# Isothermal disc on a fully orthotropic half-space

## Question

A round heater of radius $a$ lies on the face of a thick crystal. The crystal fills $z\ge 0$, and its principal conductivities are $k_x$ and $k_y$ in the surface and $k_z$ along the normal. The heater keeps the surface beneath it at a uniform temperature. Find the thermal resistance between the heated disc and the distant crystal, and evaluate it for a model of a heater on thick black phosphorus.

## Premises and conventions

Let $\theta$ be the temperature rise above the distant crystal.

1. The state is steady, the crystal contains no heat sources, and the three conductivities are positive constants. Fourier's law gives the heat flux
$$\mathbf j=-\left(k_x\,\partial_x\theta,\;k_y\,\partial_y\theta,\;k_z\,\partial_z\theta\right),$$
and conservation of energy gives
$$k_x\,\partial_x^2\theta+k_y\,\partial_y^2\theta+k_z\,\partial_z^2\theta=0\qquad(z>0).\tag{1}$$
2. On the disc $x^2+y^2\le a^2$, $z=0$, the rise has the constant value $\theta_0$.
3. The surface outside the disc is adiabatic: $\partial_z\theta=0$ there, with first derivatives continuous up to that part of the surface.
4. The rise is continuous throughout $z\ge0$ and tends to zero at infinity.

The resistance is $R=\theta_0/Q$, where $Q$ is the total heat flow entering through the disc. It refers to the crystal alone, since $\theta_0$ is the rise of the crystal surface.

The surface axes are labelled so that $k_x\le k_y$. The complete elliptic integral of the first kind is written with the modulus $e$:
$$K(e)=\int_0^{\pi/2}\frac{d\varphi}{\sqrt{1-e^2\sin^2\varphi}}.$$
A routine that takes the parameter $m$ instead of the modulus needs $m=e^2$.

**Plan.** Find the field of a point source on the surface, spread such sources over the disc with a suitable density, show that the disc is then isothermal, and prove that no other solution exists.

## (a) Point source on the surface

Define
$$s=\sqrt{\frac{x^2}{k_x}+\frac{y^2}{k_y}+\frac{z^2}{k_z}},\qquad D=\sqrt{k_xk_yk_z}.$$
The claim is that a source of power $P$ at the origin of the otherwise adiabatic surface produces
$$\theta_P=\frac{P}{2\pi D\,s}.\tag{2}$$

**Heat equation.** Since $\partial_x s=x/(k_xs)$,
$$\partial_x\frac1s=-\frac{x}{k_xs^3},\qquad k_x\,\partial_x^2\frac1s=-\frac1{s^3}+\frac{3x^2}{k_xs^5}.$$
The $y$ and $z$ terms have the same form. Their sum is
$$-\frac{3}{s^3}+\frac{3}{s^5}\left(\frac{x^2}{k_x}+\frac{y^2}{k_y}+\frac{z^2}{k_z}\right)=-\frac3{s^3}+\frac3{s^3}=0,$$
so (2) satisfies (1).

**Adiabatic surface.** The flux that belongs to (2) is
$$\mathbf j=\frac{P}{2\pi D}\,\frac{(x,y,z)}{s^3}.\tag{3}$$
Its normal component vanishes at $z=0$ away from the origin.

**Power.** The heat flow through the plane $z=h>0$ follows with $x=\sqrt{k_x}\,X$, $y=\sqrt{k_y}\,Y$ and $u^2=X^2+Y^2$:
$$\frac{P}{2\pi D}\sqrt{k_xk_y}\int_0^\infty\frac{2\pi u\,h\,du}{(u^2+h^2/k_z)^{3/2}}
=\frac{P}{2\pi D}\sqrt{k_xk_y}\;2\pi h\,\frac{\sqrt{k_z}}{h}=P.$$
The flow is $P$ for every depth $h$, which fixes the prefactor in (2).

## (b) Sources spread over the disc

Take the source density, in power per area,
$$q(r)=\frac{Q}{2\pi a\sqrt{a^2-r^2}},\qquad r^2=x^2+y^2<a^2.\tag{4}$$
Its total is
$$\int_0^a q(r)\,2\pi r\,dr=\frac{Q}{a}\Big[-\sqrt{a^2-r^2}\Big]_0^a=Q.$$
Equation (1) is linear, so the fields of the sources add:
$$\theta(x,y,z)=\frac1{2\pi D}\iint_{\text{disc}}\frac{q(x',y')\,dx'\,dy'}{\sqrt{(x-x')^2/k_x+(y-y')^2/k_y+z^2/k_z}}.\tag{5}$$

This field satisfies (1) for $z>0$. It tends to zero at infinity, because the root in the denominator then grows without bound for all points of the disc together. Outside the disc the surface is adiabatic, because each contribution to the normal flux is proportional to $z$ and its denominator stays away from zero.

**Flux through the disc.** By (3), the normal flux at depth $h$ is an average of $q$ with the weight
$$w_h=\frac{h}{2\pi D\,s^3},$$
taken at $z=h$ and centred on the point considered. Part (a) shows that the integral of $w_h$ over the plane is 1. At a fixed lateral distance from the centre, $w_h$ is bounded by a constant times $h$. As $h\to0$, the contribution of distant parts of the disc therefore vanishes, since $q$ is integrable, and the whole weight gathers at the centre. Since $q$ is continuous inside the disc, the normal flux tends to $q(r)$ there. Thus $q$ is the heat flux that enters the crystal, and $Q$ is the total heat flow.

## (c) The disc is isothermal

Let $(x_0,y_0)$ be any point of the disc, with $r_0^2=x_0^2+y_0^2$. Use polar coordinates about this point:
$$x'=x_0+\rho\cos\varphi,\qquad y'=y_0+\rho\sin\varphi.$$
At $z=0$ the root in (5) becomes $\rho\,g(\varphi)$ with
$$g(\varphi)=\sqrt{\frac{\cos^2\varphi}{k_x}+\frac{\sin^2\varphi}{k_y}}.$$
The area element is $\rho\,d\rho\,d\varphi$, so the factor $\rho$ cancels.

Put $b=x_0\cos\varphi+y_0\sin\varphi$ and $\ell=\sqrt{a^2-r_0^2+b^2}$. Then
$$a^2-r'^2=a^2-r_0^2-2\rho b-\rho^2=\ell^2-(\rho+b)^2,$$
and the ray in direction $\varphi$ meets the edge at $\rho=\ell-b$. For an interior point,
$$\int_0^{\ell-b}\frac{d\rho}{\sqrt{\ell^2-(\rho+b)^2}}=\frac{\pi}{2}-\arcsin\frac b\ell.\tag{6}$$

The opposite direction $\varphi+\pi$ has the same $\ell$ and the same $g$, while $b$ changes sign. Its integral is $\pi/2+\arcsin(b/\ell)$. The two opposite rays together give $\pi$, whatever the position of the point.

For a point on the edge, $\ell=|b|$. When $b\ne0$, the inward ray gives $\pi$ and the outward ray has zero length, so the sum is again $\pi$. The two tangent directions, where $b=0$, have no weight in the angular integral.

Pairing the directions in (5) gives, on the whole closed disc,
$$\theta_0=\frac{1}{2\pi D}\,\frac{Q}{2\pi a}\int_0^{\pi}\frac{\pi\,d\varphi}{g(\varphi)}
=\frac{Q}{4\pi aD}\int_0^\pi\frac{d\varphi}{g(\varphi)}.\tag{7}$$
The right-hand side does not contain $x_0$ or $y_0$. The disc is isothermal.

## (d) The angular integral

The function $g$ takes equal values at $\varphi$ and $\pi-\varphi$, so the integral in (7) is twice the integral from 0 to $\pi/2$. Moreover,
$$D\,g(\varphi)=\sqrt{k_z}\,\sqrt{k_y\cos^2\varphi+k_x\sin^2\varphi}.$$
Hence
$$R=\frac{\theta_0}{Q}=\frac{1}{2\pi a\sqrt{k_z}}\int_0^{\pi/2}\frac{d\varphi}{\sqrt{k_y\cos^2\varphi+k_x\sin^2\varphi}}.\tag{8}$$
With $\cos^2\varphi=1-\sin^2\varphi$,
$$k_y\cos^2\varphi+k_x\sin^2\varphi=k_y\left(1-e^2\sin^2\varphi\right),\qquad e^2=1-\frac{k_x}{k_y}.$$
Taking $\sqrt{k_y}$ out of the integral leaves $K(e)$:

$$\boxed{R=\frac{K(e)}{2\pi a\sqrt{k_yk_z}},\qquad e=\sqrt{1-\frac{k_x}{k_y}},\qquad k_x\le k_y}\tag{9}$$

## (e) No other solution exists

**Continuity of the field found.** In the coordinates $X=x/\sqrt{k_x}$, $Y=y/\sqrt{k_y}$, $Z=z/\sqrt{k_z}$, equation (1) becomes Laplace's equation, and (5) becomes the Newtonian potential of a positive density on a closed elliptical disc. The Evans–Vasilesco theorem states that such a potential is continuous in all space if its restriction to the support of the density is continuous. By part (c) this restriction is constant. The field therefore satisfies premise 4 as well as the other premises.

**Uniqueness.** Let $w$ be the difference of two solutions with the same $\theta_0$. It vanishes on the disc and at infinity. Extend it to negative $Z$ by $w(X,Y,-Z)=w(X,Y,Z)$. Since $\partial_Zw=0$ on the surface outside the disc, the reflection principle makes the extended function harmonic everywhere off the disc.

Suppose that $w$ is positive somewhere. Being continuous and zero at infinity, it then has a positive maximum, and this maximum lies off the disc. The space outside the disc is connected, so the strong maximum principle makes $w$ constant there. This contradicts its zero limit at infinity. The same argument applied to $-w$ excludes negative values. Hence $w=0$, and (9) is the resistance of the stated problem.

**Consequence for the heat flux.** The flux under the heater is (4), which contains none of the conductivities. For a given $Q$, anisotropy changes the temperature of the disc but not the distribution of heat over it. The heat entering within radius $r$ is
$$\int_0^r q(r')\,2\pi r'\,dr'=Q\left(1-\sqrt{1-\frac{r^2}{a^2}}\right),$$
so half of the heat enters outside $r=\tfrac{\sqrt3}{2}\,a$.

## (f) Checks and bounds

**Equal surface conductivities.** For $k_x=k_y=k$, $e=0$ and $K(0)=\pi/2$, so
$$R=\frac{1}{4a\sqrt{k\,k_z}}.$$
If also $k_z=k$, this becomes $R=1/(4ka)$, the resistance of an isothermal disc on an isotropic half-space.

**Exchange of the surface axes.** The substitution $\varphi\to\pi/2-\varphi$ exchanges $k_x$ and $k_y$ in (8) and leaves the integral unchanged. This must be so, because a round heater does not distinguish the two axes. The ordering $k_x\le k_y$ serves to keep $e$ real.

**Upper bound.** Let $f(\varphi)=1/(k_y\cos^2\varphi+k_x\sin^2\varphi)$. The substitution $t=\tan\varphi$ gives
$$\int_0^{\pi/2}f\,d\varphi=\int_0^\infty\frac{dt}{k_y+k_xt^2}=\frac{\pi}{2\sqrt{k_xk_y}}.$$
The Cauchy–Schwarz inequality then gives
$$\int_0^{\pi/2}\sqrt f\,d\varphi\le\sqrt{\frac\pi2\int_0^{\pi/2}f\,d\varphi}=\frac{\pi}{2\,(k_xk_y)^{1/4}}.$$

**Lower bound.** The average of $k_y\cos^2\varphi+k_x\sin^2\varphi$ over the quarter turn is $(k_x+k_y)/2$. The function $v^{-1/2}$ is convex for $v>0$, so Jensen's inequality gives
$$\int_0^{\pi/2}\sqrt f\,d\varphi\ge\frac\pi2\left(\frac{k_x+k_y}{2}\right)^{-1/2}.$$

Inserting both bounds in (8) yields
$$\frac{1}{4a\sqrt{k_z(k_x+k_y)/2}}\;\le\;R\;\le\;\frac{1}{4a\sqrt{k_z\sqrt{k_xk_y}}}.\tag{10}$$
Replacing the two surface conductivities by their arithmetic mean therefore cannot overestimate $R$, and replacing them by their geometric mean cannot underestimate it.

**Equivalent isotropic conductivity.** An isotropic half-space has the same resistance as the crystal if its conductivity is
$$k_{\rm eq}=\frac1{4aR}=\frac{\pi\sqrt{k_yk_z}}{2K(e)}.\tag{11}$$
The radius cancels, so one value of $k_{\rm eq}$ serves isothermal discs of every size on the same half-space.

## (g) Numerical illustration: heater on a model of thick black phosphorus

The crystal is modelled as an orthotropic half-space with the assumed conductivities $k_x=$ 25 W/(m K), $k_y=$ 80 W/(m K) and $k_z=$ 5 W/(m K). The heater has the given radius $a=$ 2000 nm and delivers the given power $Q=$ 2 mW. The results belong to this model and are not measured properties of black phosphorus.

**Elliptic integral.** The ratio $k_x/k_y$ is 0.3125, so $e^2=$ 0.6875 and $e=$ 0.8292. This gives $K(e)=$ 2.057.

**Resistance.** The conductivity in the denominator of (9) is $\sqrt{k_yk_z}=$ 20 W/(m K). The remaining results follow from the equations named in the table.

| Quantity | Equation | Value |
|---|---|---|
| Resistance $R$ | (9) | 8.19 K/mW |
| Temperature rise $\theta_0=QR$ | (9) | 16.4 K |
| Lower bound on $R$ | (10) | 7.72 K/mW |
| Upper bound on $R$ | (10) | 8.36 K/mW |
| Equivalent conductivity $k_{\rm eq}$ | (11) | 15.3 W/(m K) |
| Heat flux at the disc centre, $Q/(2\pi a^2)$ | (4) | 7960 W/cm² |

The resistance lies between its two bounds. The geometric-mean replacement overestimates it by 2.1 %, and the arithmetic-mean replacement underestimates it by 5.8 %.

$k_x$ is varied up to $k_y$ in the plot of the resistance (9) and its bounds (10), with $k_y=$ 80 W/(m K), $k_z=$ 5 W/(m K) and $a=$ 2000 nm held fixed. The three curves meet at $k_x=k_y$. Towards smaller $k_x$ the resistance rises and the bounds move apart, with the exact result between them.

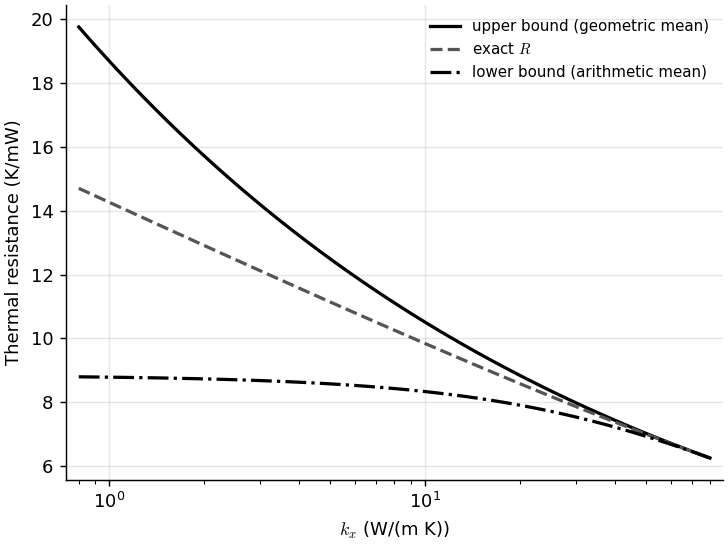

**Answer:** for the model crystal, $R=$ 8.19 K/mW, and the heated disc is 16.4 K warmer than the distant crystal.